# A wrong attempt: separating repeated terms by the diagonal sum rule

**Premises.** One configuration, $LS$ coupling, first order in $H=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$, with $\zeta>0$ and $\hbar=1$. Within a term, $H=A\,\mathbf L\cdot\mathbf S$ (Wigner–Eckart theorem). Since $l_\pm s_\mp$ change $M_L$, the block of $H$ among determinants of given $M_L,M_S$ is diagonal. Invariance of its trace gives

$$T\equiv\sum_{\rm det}\sum_i m_{l,i}\,m_{s,i}=M_LM_S\sum_{\rm terms}\frac{A}{\zeta},$$

summed over terms with $L\ge|M_L|$, $S\ge|M_S|$.

## The attempt (wrong)

**Step 1.** Take Pr³⁺ $4f^2$ with $M_S=1$. The blocks $M_L=5,3,1$ hold 1, 2, 3 determinants, each contributing $M_L/2$. Each block adds one triplet, so

$$A({}^3H)=A({}^3F)=A({}^3P)=\zeta/2.$$

**Step 2.** Repeat for $d^3$, subtracting the constants already known.

| $M_L,M_S$ | Determinants | $T$ | New term | $A/\zeta$ |
|---|---|---|---|---|
| 3, 3/2 | 1 | 3/2 | ${}^4F$ | 1/3 |
| 1, 3/2 | 2 | 1 | ${}^4P$ | 1/3 |
| 5, 1/2 | 1 | 1/2 | ${}^2H$ | 1/5 |
| 4, 1/2 | 2 | 1 | ${}^2G$ | 3/10 |
| 3, 1/2 | 4 | 1 | ${}^2F$ | −1/6 |
| 2, 1/2 | 6 | 1 | two ${}^2D$ | 1/3 (sum) |
| 1, 1/2 | 8 | 1 | ${}^2P$ | 2/3 |

**Step 3 (wrong).** "The traces fix every constant from $L$ and $S$ alone, so each ${}^2D$ has $A=\zeta/6$."

## The symptom

Write $(m_1,m_2;m_3)$ for the determinant with spins up, up, down, in Condon–Shortley phases. The block $M_L=2$, $M_S=1/2$ has the basis

$$(2,1;-1),\ (2,0;0),\ (2,-1;1),\ (1,0;1),\ (2,-2;2),\ (1,-1;2),$$

in which $H/\zeta=\mathrm{diag}(2,1,0,0,-1,-1)$. There is no ${}^4D$, so a state with coefficients $c_k$ is a ${}^2D$ if $L_+$ annihilates it:

$$c_1+c_2=0,\qquad \sqrt6\,(c_2+c_3)+2c_4=0,$$
$$c_3+c_5+c_6=0,\qquad 2c_4+\sqrt6\,c_6=0.$$

One solution is $a=\tfrac{1}{2}(1,-1,1,0,-1,0)$. As $M_LM_S=1$, its constant is $\langle a|H|a\rangle=\zeta/2$, contradicting $\zeta/6$.

## The faulty line

Step 3. For repeated terms the Wigner–Eckart theorem makes $A$ a matrix. Every block containing one ${}^2D$ contains both, so further traces repeat the same sum. The table stands, including ${}^2P$, which needs just that sum.

## The mended derivation

The solution orthogonal to $a$ is $b=(3,-3,-1,2\sqrt6,5,-4)/\sqrt{84}$. In the basis $a,b$,

$$A=\zeta\begin{pmatrix}1/2&\sqrt{21}/6\\ \sqrt{21}/6&-1/6\end{pmatrix},$$

with trace $\zeta/3$ and eigenvalues $\zeta$ and $-2\zeta/3$.

The Coulomb interaction, taken to separate the two terms by much more than $\zeta$, selects the combinations $a\cos\theta+b\sin\theta$ and $-a\sin\theta+b\cos\theta$. Their constants are

$$A_\pm=\zeta\left(\tfrac{1}{6}\pm\delta\right),\qquad \delta=\tfrac{1}{3}\cos2\theta+\tfrac{1}{6}\sqrt{21}\,\sin2\theta.$$

The angle $\theta$ drops out of the sum; it must come from diagonalising the Coulomb matrix.

The angle $\theta$ runs through a full period in the plot of $A_\pm/\zeta$, and each ${}^2D$ constant swings between the eigenvalues $-2\zeta/3$ and $\zeta$. The two curves mirror each other about $\zeta/6$, so the value claimed in step 3 is always their mean, but equals the constants themselves only where the curves cross. At most angles one constant is negative, and that doublet is inverted.

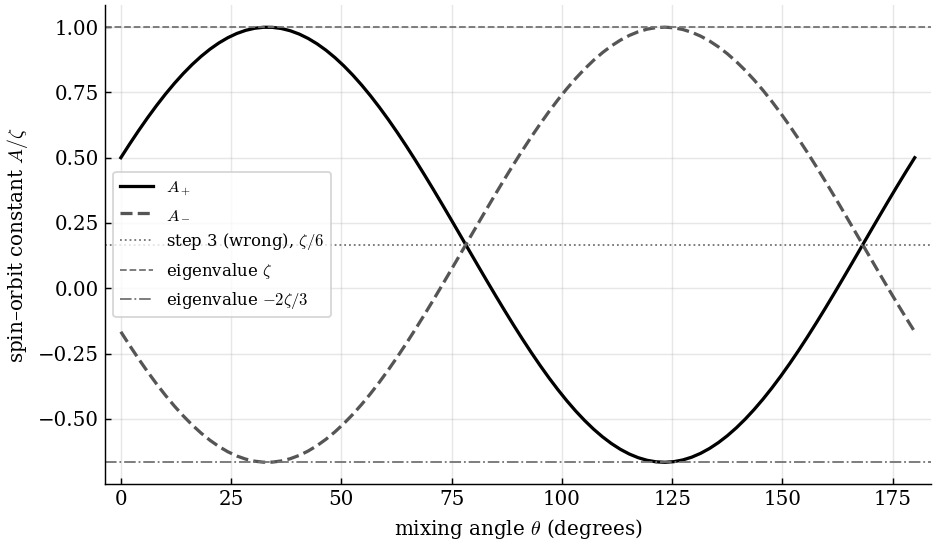

## Size of the error

**Pr³⁺ $4f^2$ triplets: zero.** Each triplet occurs once, so there is no sum to divide. An assumed model value $\zeta=$ 800 cm⁻¹ gives $A=$ 400 cm⁻¹. By the Landé rule $E_J-E_{J-1}=AJ$, the ${}^3H$ intervals are 2000 and 2400 cm⁻¹. The success of step 1 is therefore no test of step 3.

**The two ${}^2D$ of $d^3$: $\zeta|\delta|$,** at most $5\,\zeta/6$, five times the claimed constant. With an assumed $\zeta=$ 300 cm⁻¹, the attempt gives the Landé interval $E_{5/2}-E_{3/2}=$ 125 cm⁻¹ for both. At $\theta=0$ the intervals are instead 375 and -125 cm⁻¹: one doublet is inverted. The largest interval error over all $\theta$ is 625 cm⁻¹.